# How does a field speed up emission from a grain-boundary trap in a polysilicon transistor?

**Question.** I am modelling the off-state leakage of a polycrystalline-silicon transistor. Electrons leave traps at a grain boundary near the drain, where the field $F$ is high. For a trap without a Coulomb tail I have two formulas for the emission rate $e(F)$. One is an integral,

$$\frac{e(F)}{e(0)}=1+\int_0^{E_T/kT}\exp\left(z-Kz^{3/2}\right)dz ,\qquad K=\frac{4\sqrt{2m}\,(kT)^{3/2}}{3q\hbar F},$$

and the other is closed, $2\sqrt{3\pi}\,(F/F_G)\exp[(F/F_G)^2]$. Where does the 1 come from, how does the second formula follow from the first, and at which fields may I use it? What leakage do they give for a midgap trap?

---

**Answer.** The result is the Vincent–Chantre-Bois model of thermally assisted tunnelling. It follows from the chain of problems below.

**Conventions and premises.** The elementary charge is $q>0$, $F>0$ is the magnitude of the field, and $m$ is the tunnelling mass. The trap sits at $x=0$ and binds an electron at a depth $E_T$ below the conduction-band edge at that point. It is a Dirac well: its potential has zero range, so outside $x=0$ the electron sees the band edge alone. The field is uniform over the length $E_T/(qF)$ and leaves $E_T$ unchanged. The electron escapes along $+x$, where the band edge falls as $-qFx$.

## Problem 1. The barrier

*An electron has been lifted to an energy $w>0$ below the band edge at the trap. Find its transmission $P(w)$ in the WKB approximation, with the prefactor set to 1.*

**Solution.** At position $x$ the band edge lies above the electron by $w-qFx$. This difference vanishes at $x_t=w/(qF)$, so the barrier is a triangle of height $w$ and base $x_t$. Inside it the decay constant is

$$\kappa(x)=\frac{\sqrt{2m(w-qFx)}}{\hbar}.$$

The WKB transmission is $P=\exp(-2\int_0^{x_t}\kappa\,dx)$. Since

$$\int_0^{x_t}\sqrt{w-qFx}\;dx=\frac{2w^{3/2}}{3qF},$$

the result is

$$P(w)=\exp\left(-\frac{4\sqrt{2m}\,w^{3/2}}{3q\hbar F}\right).$$

With $z=w/kT$ the exponent becomes $-Kz^{3/2}$, with the $K$ of the question. For $w\le 0$ the electron is at or above the band edge, there is no barrier, and the model sets $P=1$.

## Problem 2. The sum over energies

*Phonons lift the electron by $E_T-w$ before it leaves. Give each final energy its Boltzmann weight and find $e(F)/e(0)$.*

**Solution.** Let the rate per unit energy be a constant $A$ times the Boltzmann factor times the transmission, with $A$ independent of $w$ and $F$. The electron can leave without being lifted, at $w=E_T$, or from any higher energy:

$$e(F)=A\int_{-\infty}^{E_T}\exp\left(-\frac{E_T-w}{kT}\right)P(w)\,dw .$$

When $F\to0$, $P(w)$ tends to 0 for every $w>0$. What remains is emission over the band edge:

$$e(0)=A\,\exp\left(-\frac{E_T}{kT}\right)\int_{-\infty}^{0}\exp\left(\frac{w}{kT}\right)dw=A\,kT\exp\left(-\frac{E_T}{kT}\right).$$

Dividing and writing $w=kT\,z$ gives

$$\frac{e(F)}{e(0)}=\int_{-\infty}^{0}\exp(z)\,dz+\int_0^{Z}\exp\left(z-Kz^{3/2}\right)dz=1+I,\qquad Z=\frac{E_T}{kT}.$$

The 1 is therefore the purely thermal path above the band edge, and $I$ collects the paths through the barrier. In $I$ the term $+z$ is the heat that the electron did not need, and $-Kz^{3/2}$ is the price of the barrier it must cross instead.

## Problem 3. The scale of the field, and weak fields

*Define $F_G=\sqrt{24m(kT)^3}/(q\hbar)$ and $s=F/F_G$. Express $K$ through $s$, and find $I$ for $F\to0$ at fixed $Z$.*

**Solution.** From the definition, $\sqrt{2m}\,(kT)^{3/2}=q\hbar F_G/\sqrt{12}$. Inserting this in $K$ gives

$$K=\frac{4}{3\sqrt{12}}\,\frac{F_G}{F}=\frac{2}{3\sqrt3\,s}.$$

A weak field means a large $K$. Substitute $z=K^{-2/3}u$:

$$I=K^{-2/3}\int_0^{ZK^{2/3}}\exp\left(K^{-2/3}u-u^{3/2}\right)du .$$

As $K\to\infty$ the first term of the exponent drops out and the upper limit goes to infinity. The remaining integral is $\int_0^\infty\exp(-u^{3/2})\,du=\tfrac23\Gamma(\tfrac23)=\Gamma(\tfrac53)$. Hence

$$I\simeq\Gamma\left(\tfrac53\right)K^{-2/3}=3\,\Gamma\left(\tfrac53\right)\left(\frac{F}{2F_G}\right)^{2/3}.$$

The first rise of the emission rate follows the power $2/3$ of the field. The closed formula in the question is linear in $F$ as $F\to0$, so it does not describe this limit.

## Problem 4. The saddle point

*Derive the closed formula and state the conditions under which it holds.*

**Solution.** Put $z=3s^2y$. Because $K(3s^2)^{3/2}=2s^2$, the integral takes the form

$$I=3s^2\int_0^{Y}\exp\left[s^2g(y)\right]dy,\qquad g(y)=3y-2y^{3/2},\qquad Y=\frac{Z}{3s^2}.$$

The derivative $g'(y)=3(1-\sqrt y)$ is positive below $y=1$ and negative above it. The integrand therefore has a single maximum, at $y=1$, and this lies inside the range of integration if $Y>1$. There

$$g(1)=1,\qquad g''(1)=-\tfrac32 .$$

Laplace's method applies for $s\to\infty$ at fixed $Y>1$. It replaces $g$ by $1-\tfrac34(y-1)^2$ and extends the limits to infinity:

$$I\simeq3s^2\exp(s^2)\int_{-\infty}^{\infty}\exp\left(-\tfrac34s^2t^2\right)dt=3s^2\exp(s^2)\,\sqrt{\frac{4\pi}{3s^2}} .$$

This is

$$I\simeq2\sqrt{3\pi}\;\frac{F}{F_G}\exp\left[\left(\frac{F}{F_G}\right)^2\right].$$

The right-hand side grows without bound, so in this limit the 1 drops out and the same expression serves for $e(F)/e(0)$. The two conditions are $s^2\gg1$ and an upper limit $Y$ that lies above 1 by many widths of the peak.

## Problem 5. Where the electron crosses

*Find the energy at which most of the tunnelling takes place. At which field does it reach the trap level, and what replaces the closed formula beyond that field?*

**Solution.** The maximum $y=1$ means $z=3s^2$. The corresponding depth below the band edge is

$$w_0=3kT\left(\frac{F}{F_G}\right)^2=\frac{(q\hbar F)^2}{8m(kT)^2}.$$

The electron first gains $E_T-w_0$ from phonons and then tunnels through a barrier of height $w_0$. A higher field moves the crossing point down towards the trap level. It arrives there when $w_0=E_T$, at the field

$$F_c=\frac{kT\sqrt{8mE_T}}{q\hbar}.$$

In these terms $Y=E_T/w_0=(F_c/F)^2$, so the condition $Y>1$ of Problem 4 reads $F<F_c$.

For $F>F_c$ the integrand rises over the whole range and is largest at the upper limit $y=Y<1$. Near that limit the exponent is linear with slope $s^2g'(Y)=3s^2(1-\sqrt Y)$. For $s\to\infty$ at fixed $Y<1$ this gives

$$I\simeq\frac{\exp\left(Z-KZ^{3/2}\right)}{1-F_c/F}.$$

Multiplied by $e(0)=A\,kT\exp(-Z)$, it becomes

$$e(F)\simeq\frac{A\,kT\,P(E_T)}{1-F_c/F}.$$

The Boltzmann factor has cancelled: the electron now tunnels from the neighbourhood of the trap level itself.

## Problem 6. The activation energy

*Let $\beta=1/kT$ and define the activation energy as $-\partial\ln e/\partial\beta$ at fixed $F$, with $m$ and $E_T$ independent of temperature. By how much does the field lower it?*

**Solution.** The factor $A$ cancels in $e(F)/e(0)$, so the lowering is

$$\Delta=\frac{\partial}{\partial\beta}\ln\frac{e(F)}{e(0)} .$$

From Problem 2, $e(F)/e(0)=\beta\int_{-\infty}^{E_T}\exp(\beta w)P(w)\,dw$, and $P(w)$ does not contain the temperature. Differentiation gives

$$\Delta=kT+\langle w\rangle ,$$

where $\langle w\rangle$ is the mean of $w$ with weight $\exp(\beta w)P(w)$.

If the saddle-point expression is used for the ratio, then $s\propto\beta^{3/2}$ and $\ln(e(F)/e(0))=\text{const}+\tfrac32\ln\beta+s^2$. Its derivative is

$$\Delta\simeq\tfrac32kT+3kT\,s^2=w_0+\tfrac32kT .$$

The lowering is the barrier that the electron tunnels through, plus a thermal term from the prefactor.

## Problem 7. Grain-boundary traps at the drain

*In a model n-channel polysilicon transistor in the off state, one grain boundary crosses the channel at right angles, close to the drain. The field there points along the channel. Find the enhancement and the leakage current at 300 K.*

**Premises.** The grains have the band gap of crystalline silicon, 1.12 eV at 300 K (compiled value, Wing 2021). The traps are assumed to lie at midgap, so $E_T=$ 0.560 eV. They are assumed to be acceptors: an electron that leaves a negatively charged trap leaves a neutral centre behind, and this matches the Dirac well. The other assumed parameters of the model are

- a tunnelling mass of 0.25 free-electron masses,
- a zero-field emission rate $e(0)=$ 100 s⁻¹,
- a trap density $N_s=$ 10¹² cm⁻² in the plane of the boundary,
- a channel width $W=$ 10 µm and a film thickness $t=$ 50 nm.

**Solution, step 1: the scales.** The thermal energy is $kT=$ 25.9 meV, so $Z=$ 21.7. The characteristic field is $F_G=$ 3.69 × 10⁷ V/m, and the crossing point would reach the trap level at $F_c=$ 9.91 × 10⁷ V/m.

**Step 2: one field in detail.** Take $F=$ 6 × 10⁷ V/m. Then $s=$ 1.63 and $K=$ 0.237. The crossing point lies at $w_0=$ 0.205 eV below the band edge. The electron gains 0.355 eV from phonons and tunnels over a length $w_0/(qF)=$ 3.42 nm. Without phonons it would have to tunnel over $E_T/(qF)=$ 9.33 nm.

The integral gives $e(F)/e(0)=1+I=$ 139, and the closed formula gives 141. The two agree to within one part in twenty.

**Step 3: from emission to current.** Free carriers are taken to be swept out of the high-field region, so capture is left out. Let a fraction $f$ of the traps hold an electron. These traps emit electrons at the rate $e(F)f$. The empty ones are refilled by emitting a hole to the valence band, at the rate $e_p(1-f)$. In the steady state the two rates are equal, and each trap completes

$$\frac{e(F)\,e_p}{e(F)+e_p}$$

cycles per second. Hole emission is assumed to be much faster, $e_p\gg e(F)$, so the cycle rate becomes $e(F)$. Each cycle carries one elementary charge through the device, and the leakage current is

$$I_L=q\,N_s\,W\,t\,e(F).$$

**Step 4: the field dependence.** With the integral for $e(F)/e(0)$, the model gives:

| $F$ (V/m) | $F/F_G$ | $1+I$ | closed formula | $I_L$ (A) |
|---|---|---|---|---|
| 2 × 10⁷ | 0.542 | 4.65 | 4.47 | 3.73 × 10⁻¹³ |
| 4 × 10⁷ | 1.08 | 21.2 | 21.6 | 1.69 × 10⁻¹² |
| 6 × 10⁷ | 1.63 | 139 | 141 | 1.11 × 10⁻¹¹ |
| 8 × 10⁷ | 2.17 | 1320 | 1470 | 1.06 × 10⁻¹⁰ |

All four fields lie below $F_c$. From the first row to the last the field grows by a factor of 4, and the leakage by a factor of 284.

The closed formula stays close to the integral $1+I$ at intermediate fields, but it falls below the integral at weak fields and rises far above it beyond $F_c$. Both are plotted against the field for $T=$ 300 K, $E_T=$ 0.560 eV and a tunnelling mass of 0.25 free-electron masses, with a vertical line at $F_c$.

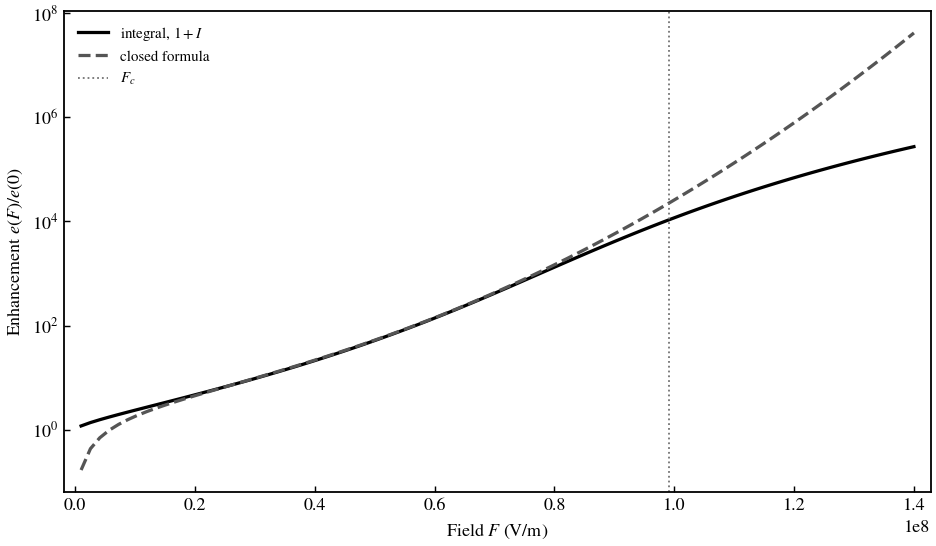

**Step 5: the temperature dependence.** At $F=$ 6 × 10⁷ V/m the formula $\Delta=kT+\langle w\rangle$ gives a lowering of the activation energy by 0.245 eV. The saddle-point form $w_0+\tfrac32kT$ gives 0.244 eV. In this model, then, the leakage at high field is both larger and less strongly activated than at zero field.